# Gaussian density of states and spin temperature of interacting spins

## Model and premises

Consider $N$ spins fixed on the sites of a three-dimensional lattice. Spin $j$ has quantum number $I_j>0$, dimensionless angular momentum $\mathbf I_j$ and magnetic moment $\hbar\gamma_j\mathbf I_j$ with $\gamma_j\neq0$. The space of states has dimension $D=\prod_j(2I_j+1)$. In a uniform field $B$ along $z$ the Hamiltonian is

$$H=-B\hat M+H_{\rm int},\qquad \hat M=\sum_j\hbar\gamma_jI_j^z,\qquad H_{\rm int}=\sum_{j<l}\sum_{\mu,\nu}J_{jl}^{\mu\nu}I_j^\mu I_l^\nu, \tag{1}$$

where $\mu$ and $\nu$ label Cartesian components. For two dipoles a distance $r_{jl}$ apart along the unit vector $\mathbf e$, the coupling in SI units is

$$J_{jl}^{\mu\nu}=\frac{\mu_0}{4\pi}\,\frac{\hbar^2\gamma_j\gamma_l}{r_{jl}^3}\,\bigl(\delta_{\mu\nu}-3e_\mu e_\nu\bigr). \tag{2}$$

Angular brackets denote the normalised trace, $\langle A\rangle=\operatorname{Tr}A/D$. With $E_m$ the eigenvalues of $H$, counted with their multiplicity, define the density of states and a generating function of a real variable $\beta$:

$$\rho(E)=\sum_m\delta(E-E_m),\qquad K(\beta)=\ln\langle e^{-\beta H}\rangle. \tag{3}$$

The derivation rests on three premises.

1. **Couplings.** The real constants $J_{jl}^{\mu\nu}$ are either dipolar or of finite range. They do not all vanish and do not depend on $B$. Species and couplings repeat periodically through the lattice, and the sample grows at fixed shape as $N\to\infty$.
2. **Isolation and equilibrium.** The spins exchange energy with the source of the field and with nothing else. Their state is the microcanonical ensemble of the full $H$, with all species sharing one energy shell, and shell averages are smooth functions of $E$ and $B$. An adiabatic change of field is one slow enough to maintain this state.
3. **Large $N$ and high temperature.** At fixed $\beta$, the function $K/N$ and its derivatives stay finite as $N\to\infty$. Thermodynamic quantities are kept to order $N$, and $K$ is kept to its lowest non-vanishing order in $\beta$.

## Mean and variance of the spectrum

The function $\rho(E)/D$ is a probability distribution with moments $\langle H^n\rangle$. These are traces, so they can be evaluated in a product basis without finding any eigenvalue. In that basis the normalised trace of a product of operators on different sites factorises into single-site averages.

For one spin,

$$\langle I_j^\mu\rangle=0,\qquad \langle I_j^\mu I_j^\nu\rangle=q_j\,\delta_{\mu\nu},\qquad q_j=\tfrac13I_j(I_j+1). \tag{4}$$

To see this, note that a trace is unchanged by a rotation. A rotation through $\pi$ about one axis reverses the other two components, so the average of a single component vanishes, as does that of a product of two different components. The three averages $\langle (I_j^\mu)^2\rangle$ are equal by symmetry, and their sum is $I_j(I_j+1)$.

Write $H=\sum_Xh_X$, where $X$ is a single site for a Zeeman term and a pair of sites for a coupling term. Each $h_X$ is linear in every spin it contains, so by (4) its trace over any one of those spins is zero. Hence $\langle H\rangle=0$. If $X\neq Y$, one of the two sets contains a site that the other lacks, and the trace over that site gives $\langle h_Xh_Y\rangle=0$. The variance is therefore a sum over the separate terms:

$$\sigma^2=\frac{\operatorname{Tr}H^2}{D}=\sum_X\langle h_X^2\rangle=B^2\sum_jc_j+\sigma_{\rm int}^2, \tag{5}$$

with

$$c_j=\hbar^2\gamma_j^2q_j,\qquad \sigma_{\rm int}^2=\sum_{j<l}q_jq_l\sum_{\mu,\nu}\bigl(J_{jl}^{\mu\nu}\bigr)^2.$$

Here $c_j$ is the mean square of one component of the moment of spin $j$. Defining the constant $C$ and the **local field** $B_L$ by

$$C=\sum_jc_j,\qquad B_L^2=\frac{\sigma_{\rm int}^2}{C},$$

we obtain

$$\sigma^2=C\,(B^2+B_L^2). \tag{6}$$

For the dipolar coupling (2) the sum over components is

$$\sum_{\mu,\nu}(\delta_{\mu\nu}-3e_\mu e_\nu)^2=3-6+9=6,$$

whatever the direction of $\mathbf e$. Replacing the sum over $j<l$ by half the sum over ordered pairs gives

$$B_L^2=\frac3C\left(\frac{\mu_0}{4\pi}\right)^2\sum_j\sum_{l\neq j}\frac{c_jc_l}{r_{jl}^6}. \tag{7}$$

The sum over $l$ converges in three dimensions, and for couplings of finite range the corresponding sum has finitely many terms. In both cases $\sigma_{\rm int}^2$ and $C$ grow in proportion to $N$. Thus $B_L$ tends to a positive constant, and $\sigma^2$ is proportional to $N$ at every field, including $B=0$.

## Higher cumulants and the Gaussian limit

The cumulants $\kappa_n$ of the spectrum are defined by

$$K(\beta)=\sum_{n\geq1}\frac{(-\beta)^n}{n!}\,\kappa_n. \tag{8}$$

Since $\langle H\rangle=0$, the first three are $\kappa_1=0$, $\kappa_2=\sigma^2$ and $\kappa_3=\langle H^3\rangle$. The terms of $H$ share spins and need not commute, so the size of the higher cumulants has to be established directly.

Give each term its own multiplier and define

$$F(\{\lambda_X\})=\ln\Bigl\langle\exp\sum_X\lambda_Xh_X\Bigr\rangle.$$

Setting every $\lambda_X$ equal to $-\beta$ returns $K(\beta)$. By the chain rule,

$$\kappa_n=\sum_{X_1,\dots,X_n}\left.\frac{\partial^nF}{\partial\lambda_{X_1}\cdots\partial\lambda_{X_n}}\right|_{\lambda=0}. \tag{9}$$

Suppose that a list $X_1,\dots,X_n$ splits into two groups with no site in common. Multipliers that are absent from the list may be set to zero before differentiating. The exponent is then a sum of two operators acting on different spins. These commute, so the exponential factorises, and so does its normalised trace. Consequently $F$ is a sum of two functions, each depending on the multipliers of one group, and the mixed derivative vanishes. The sum (9) thus reduces to the *connected* lists, those that admit no such split.

Each remaining derivative is a linear combination, with coefficients fixed by $n$, of products of averages in which each of $h_{X_1},\dots,h_{X_n}$ occurs once. The operator norm satisfies $|\langle A\rangle|\leq\|A\|$ and $\|AA'\|\leq\|A\|\,\|A'\|$. The derivative is therefore bounded in magnitude by $g_n\prod_i\|h_{X_i}\|$, where $g_n$ depends on $n$ alone.

To sum these bounds, introduce the largest total strength of the terms that touch one site,

$$\Lambda=\max_j\sum_{X\ni j}\|h_X\|.$$

A connected list can be reordered so that each set after the first overlaps an earlier one, and allowing for the reordering costs at most a factor $n!$. The sum of $\|h_{X_1}\|$ over the first set is at most $N\Lambda$. Once $i$ sets have been chosen they cover at most $2i$ sites, so the sum over the next set is at most $2i\Lambda$. Multiplying these factors gives

$$|\kappa_n|\leq G_n\,N\Lambda^n,\qquad G_n=g_n\,n!\,2^{n-1}(n-1)!. \tag{10}$$

For couplings of finite range, $\Lambda$ is bounded independently of $N$. For dipolar couplings the norm of a pair term is at most a constant times $r^{-3}$, and the number of sites within a distance $r$ grows as $r^3$. The sum is then bounded by a multiple of $\int r^2\,dr/r^3$, taken from the nearest-neighbour distance to the diameter of the sample. That diameter is proportional to $N^{1/3}$, so $\Lambda$ grows no faster than $\ln N$. With $\sigma^2\propto N$, both cases give, at fixed $B$ and fixed $n\geq3$,

$$\frac{|\kappa_n|}{\sigma^n}\leq\text{const}\times N^{1-n/2}(\ln N)^n\;\longrightarrow\;0\qquad(N\to\infty). \tag{11}$$

The variable $E/\sigma$ therefore has mean zero, variance one and higher cumulants that tend to zero. Each moment is a polynomial in the cumulants, so the moments tend to those of the standard normal distribution. That distribution is determined by its moments, and the moment convergence theorem then implies convergence of the distribution itself:

$$\boxed{\rho(E)\simeq\frac{D}{\sqrt{2\pi}\,\sigma}\exp\left(-\frac{E^2}{2\sigma^2}\right)} \tag{12}$$

The sign $\simeq$ means that the two sides, divided by $D$ and integrated between any fixed multiples of $\sigma$, agree as $N\to\infty$. Premise 1 suffices for this result.

## Entropy and spin temperature

Equation (12) describes energies of order $\sigma\propto\sqrt N$. A state with a fixed non-zero energy per spin has $|E|\propto N$, and the levels near such an energy need a separate count. To make it, give the levels the normalised weights

$$p_m=\frac{e^{-\beta E_m}}{D\,e^{K(\beta)}}. \tag{13}$$

Differentiating (3) shows that these weights have mean $-K'(\beta)$ and variance $s^2=K''(\beta)$. The variance is positive, so the mean decreases monotonically with $\beta$. For any $E$ between the lowest and the highest eigenvalue there is thus a unique $\beta$ with

$$E=-K'(\beta). \tag{14}$$

Take the energy shell to be $|E_m-E|\leq2s$, and let $W$ be the number of levels in it. By Chebyshev's inequality the total weight of the shell lies between $3/4$ and $1$. Each weight in the shell differs from $e^{-\beta E}/(De^K)$ by a factor between $e^{-2|\beta|s}$ and $e^{2|\beta|s}$. Summing over the $W$ levels gives

$$\tfrac34\,D\,e^{K+\beta E-2|\beta|s}\leq W\leq D\,e^{K+\beta E+2|\beta|s},$$

and hence

$$\bigl|\ln W-(\ln D+K+\beta E)\bigr|\leq2|\beta|s+\ln\tfrac43. \tag{15}$$

By premise 3, $s$ is of order $\sqrt N$, whereas $\ln D$ and $K+\beta E$ are of order $N$. To order $N$ the Boltzmann entropy $S=k_B\ln W$ is therefore

$$S=k_B\bigl[\ln D+K(\beta)+\beta E\bigr], \tag{16}$$

with $\beta$ fixed by (14).

The **spin temperature** is defined by $1/T=(\partial S/\partial E)_B$. Differentiating (16) and using (14),

$$\frac1T=k_B\left[\beta+(K'+E)\frac{\partial\beta}{\partial E}\right]=k_B\beta.$$

The parameter introduced for counting is thus $\beta=1/k_BT$.

Now keep the lowest non-vanishing term of (8), $K=\beta^2\sigma^2/2$, as premise 3 prescribes. Equation (14) becomes $E=-\beta\sigma^2$, and

$$K+\beta E=\frac{E^2}{2\sigma^2}-\frac{E^2}{\sigma^2}=-\frac{E^2}{2\sigma^2}.$$

The entropy and the temperature are then

$$\boxed{S(E)=k_B\ln D-\frac{k_BE^2}{2\sigma^2},\qquad \frac1{k_BT}=-\frac{E}{\sigma^2}} \tag{17}$$

To order $N$, this entropy is what the Gaussian (12) gives when it is multiplied by the width of the shell and its logarithm is taken.

The first omitted term follows from the same formulas. By (14), $K+\beta E$ is stationary in $\beta$. Adding $-\beta^3\kappa_3/6$ to $K$ therefore changes $S/k_B$, to first order, by the value of that term at $\beta=-E/\sigma^2$:

$$\delta S=\frac{k_B\kappa_3E^3}{6\sigma^6}.$$

Its ratio to the quadratic term of (17) has magnitude $|\beta\kappa_3|/3\sigma^2$, and premise 3 requires this ratio to be small.

According to (17), the entropy is greatest at $E=0$, where $1/T=0$. The temperature is positive for $E<0$ and negative for $E>0$, where the number of levels in the shell falls as the energy rises. Expressed through $T$,

$$E=-\frac{\sigma^2}{k_BT},\qquad S=k_B\ln D-\frac{\sigma^2}{2k_BT^2}. \tag{18}$$

The heat capacity at fixed field, $\partial E/\partial T=\sigma^2/k_BT^2$, is positive for either sign of $T$.

## Adiabatic change of the field

### The magnetic moment

Let $M(E,B)$ be the average of $\hat M$ over the energy shell. By the Hellmann–Feynman theorem, each level moves with the field at a rate $\partial E_m/\partial B$ equal to minus the expectation value of $\hat M$ in that level. The levels near $E$ therefore drift with mean rate $-M$. Their total number is fixed, so the density of states, smoothed over the shell, obeys the continuity equation

$$\frac{\partial\rho}{\partial B}=\frac{\partial(\rho M)}{\partial E},\qquad\text{or}\qquad\frac{\partial\ln\rho}{\partial B}=M\,\frac{\partial\ln\rho}{\partial E}+\frac{\partial M}{\partial E}. \tag{19}$$

Both $M$ and $E$ are of order $N$, so the last term is of order one and is dropped against the other two, which are of order $N$. To that order $k_B\ln\rho$ may be replaced by $S$. This gives $(\partial S/\partial B)_E=M/T$, and with the definition of $T$,

$$T\,dS=dE+M\,dB. \tag{20}$$

From (6), $\partial\sigma^2/\partial B=2CB$, so (17) gives $(\partial S/\partial B)_E=k_BE^2CB/\sigma^4$. Multiplying by $T=-\sigma^2/k_BE$ yields Curie's law,

$$M=-\frac{CBE}{\sigma^2}=\frac{CB}{k_BT}. \tag{21}$$

The energy then divides into a Zeeman part and an interaction part:

$$E_Z=-MB=-\frac{CB^2}{k_BT},\qquad E_{\rm int}=E-E_Z=-\frac{CB_L^2}{k_BT}. \tag{22}$$

The local field is thus the applied field at which the two parts are equal.

### The sweep

Let $B$ vary in time. The density operator $\hat w$ of the isolated spins obeys $i\hbar\,d\hat w/dt=[H,\hat w]$, and the energy $E=\operatorname{Tr}(\hat wH)$ changes at the rate

$$\frac{dE}{dt}=\frac1{i\hbar}\operatorname{Tr}\bigl([H,\hat w]H\bigr)-\operatorname{Tr}(\hat w\hat M)\,\frac{dB}{dt}.$$

The first term vanishes by the cyclic property of the trace. In an adiabatic change, premise 2 allows $\operatorname{Tr}(\hat w\hat M)$ to be replaced by the equilibrium moment $M$. Then $dE=-M\,dB$, and (20) shows that $dS=0$: the entropy is conserved.

Inserting (21) and (6), we find for $E\neq0$

$$\frac{dE}{E}=\frac{B\,dB}{B^2+B_L^2}=\frac{d\sigma}{\sigma}.$$

The ratio $E/\sigma$ is therefore constant, so the state keeps its position in the Gaussian while the width changes. Since $k_BT=-\sigma^2/E$, the temperature is proportional to $\sigma$. Between an initial field $B_i$ and a final field $B_f$,

$$\boxed{T_f=T_i\sqrt{\frac{B_f^2+B_L^2}{B_i^2+B_L^2}}} \tag{23}$$

The sign of the temperature is preserved, and a return to $B_i$ restores $T_i$. The magnitude of the temperature is least at zero field, where

$$T_f=T_i\,\frac{B_L}{\sqrt{B_i^2+B_L^2}}. \tag{24}$$

At that point the moment (21) vanishes and all the energy is interaction energy, although the entropy has its initial value.

The cooling depends on the sweep being slow. If the field is removed instantaneously, $\hat w$ has no time to change, and the energy left is the $E_{\rm int}$ of (22), namely $-CB_L^2/k_BT_i$. Once equilibrium is restored at zero field, where $\sigma^2=CB_L^2$, equation (17) gives $T=T_i$. By (18) the entropy has then risen by $CB_i^2/2k_BT_i^2$.

## Numerical illustration: ⁷Li and ¹⁹F spins in LiF

We model the nuclear spins of LiF by two species on a rigid rock-salt lattice, with the dipolar coupling (2) as their sole interaction. The lattice constant is the compiled room-temperature value $a$ = 4.028 Å (listed in *Compression behavior of lithium fluoride*, NSF PAR). Species 1 stands for ⁷Li and species 2 for ¹⁹F, and each is assumed to fill its sublattice. The spin parameters are assumed values of the model: $I_1$ = 1.5 with $\gamma_1/2\pi$ = 16.5 MHz/T, and $I_2$ = 0.5 with $\gamma_2/2\pi$ = 40 MHz/T. The results below are those of this model under premises 1 to 3.

From (4), $q_1=5/4$ and $q_2=1/4$. The root-mean-square moment components $\sqrt{c_1}$ and $\sqrt{c_2}$ are then 2.42 and 2.62 nuclear magnetons.

The sites lie at $(a/2)\,\mathbf n$, where $\mathbf n=(n_1,n_2,n_3)$ is a triple of integers. A site belongs to the same species as the one at the origin if $n_1+n_2+n_3$ is even, and to the other species if it is odd. Let $A_{\rm e}$ and $A_{\rm o}$ be the sums of $|\mathbf n|^{-6}$ over the even and the odd sites, with the origin excluded. There are $N/2$ spins of each species, so $C=N(c_1+c_2)/2$, and (7) becomes

$$B_L^2=3\left(\frac{\mu_0}{4\pi}\right)^2\left(\frac2a\right)^6\frac{A_{\rm e}\,(c_1^2+c_2^2)+2A_{\rm o}\,c_1c_2}{c_1+c_2}. \tag{25}$$

The identity $|\mathbf n|^{-6}=\int_0^\infty u^5e^{-|\mathbf n|^2u^2}du$ factorises the lattice sums into three equal one-dimensional sums:

$$A_{\rm e}\pm A_{\rm o}=\int_0^\infty u^5\bigl[\theta_\pm(u)^3-1\bigr]\,du,\qquad\theta_\pm(u)=\sum_{m=-\infty}^{\infty}(\pm1)^me^{-m^2u^2}.$$

The subtracted unity removes the origin. Numerical integration, with the series cut at $|m|=30$, gives $A_{\rm e}$ = 1.807 and $A_{\rm o}$ = 6.595. Equation (25) then yields a local field $B_L$ = 0.782 mT. Pairs of unlike spins supply 78 percent of $B_L^2$.

Take $N$ = 10²² spins in equilibrium at $T_i$ = 300 K in a field $B_i$ = 1 T, and lower the field adiabatically to zero. Equations (6), (18) and (24) give the following values, with $h=2\pi\hbar$.

| Quantity | Initial state | Zero field |
|---|---|---|
| $\sigma/(h\sqrt N)$ | 19.2 MHz | 15.0 kHz |
| $E$ | −3.92 × 10⁻¹⁰ J | −3.07 × 10⁻¹³ J |
| $E/\sigma$ | −3.08 × 10⁵ | −3.08 × 10⁵ |
| $T$ | 300 K | 0.235 K |

The width of the spectrum per $\sqrt N$, measured in units of $k_BT$, is $\beta\sigma/\sqrt N$ = 3.08 × 10⁻⁶ throughout the sweep. The state nevertheless lies many standard deviations below the centre of the spectrum, so its entropy rests on the count (15). That entropy is below $k_B\ln D$ by $k_BE^2/2\sigma^2$ = 4.74 × 10¹⁰ $k_B$, and the bound in (15), evaluated with $s=\sigma$, is a fraction 1.3 × 10⁻⁵ of this difference.

With the entropy held at this value, removing the field narrows the spectrum by a factor of 1280. The spin temperature of the model falls by the same factor, from 300 K to $T_f$ = 0.235 K.

At what field does the cooling level off? The plot shows the temperature (23) of the LiF model against the final field, starting from $T_i$ = 300 K and $B_i$ = 1 T, together with the line $T_f=T_iB_f/B_i$ obtained by neglecting the local field. The temperature falls in proportion to the field while $B_f\gg B_L$, leaves this line near $B_L$ = 0.782 mT, and approaches the zero-field value (24) at lower fields, where the couplings set the width of the spectrum.

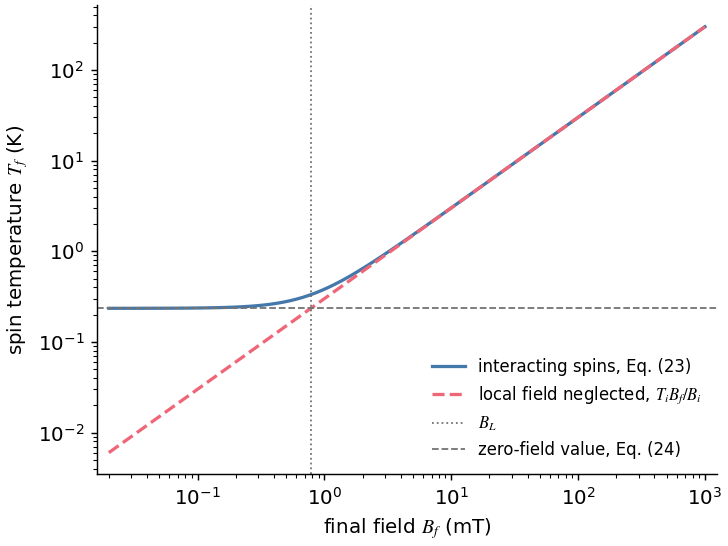

